# How much current does a soft junction cost?

Half of a graphene sheet is doped with electrons, the other half equally with holes. Between them, the potential either jumps or rises linearly over 40 nm. Leila and Mateo are looking at the calculated chance $T$ that an electron crosses, for a clean, gapless sheet. They want the conductance, which isn't drawn.

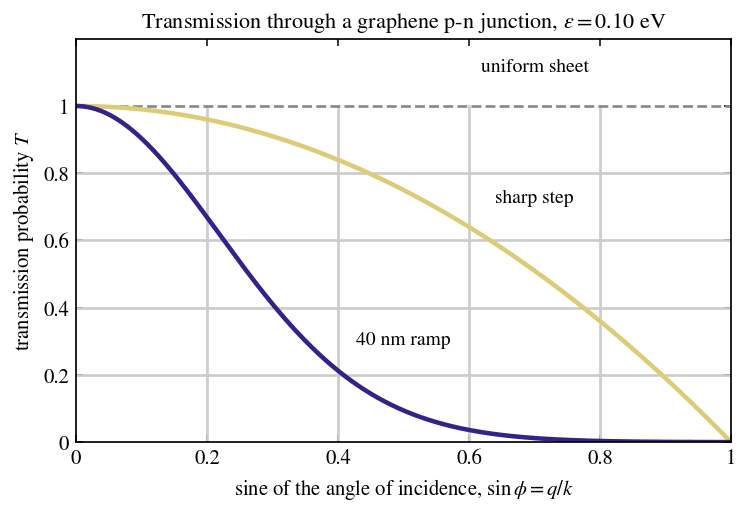

## Which electrons count?

**Leila:** The yellow and blue curves meet at the left edge, where electrons arrive head-on. Those carry the current. Softening the step should cost little.

**Mateo:** I think it costs more than half. The curves separate over most of the plot.

**Leila:** But out there the electrons arrive obliquely. They move slowly across the junction, so they should count less.

**Mateo:** Look at the horizontal label: $q/k$, the wave number along the junction divided by the total. In a wide sheet the allowed $q$ are evenly spaced, so equal widths on this axis hold equally many modes. Each adds $(e^2/h)\,T$ to the conductance. Its slower crossing is already included.

**Leila:** So the half of the axis beyond 0.5, which means angles above 30°, holds half the modes. And blue has almost nothing there. You're right: I should compare areas, not left edges.

## Adding up the modes

**Mateo:** The area under the dashed line is 1, so each area is a fraction of the uniform sheet's conductance. Read blue at the four inner vertical grid lines, add the readings, add 0.5 for the left end, and multiply by the spacing, 0.2.

**Leila:** I get about 0.28. Yellow, done the same way, gives 0.66.

**Mateo:** Then the ramp keeps $0.28/0.66\approx0.42$ of the sharp step's conductance.

**Leila:** A loss of nearly 60%, with head-on transmission still perfect.

**Mateo:** At zero temperature, with contacts that don't reflect. The uniform sheet then has 7.7 mS per micrometre of width, so the ramp has about $0.28\times7.7\approx2.2$ mS.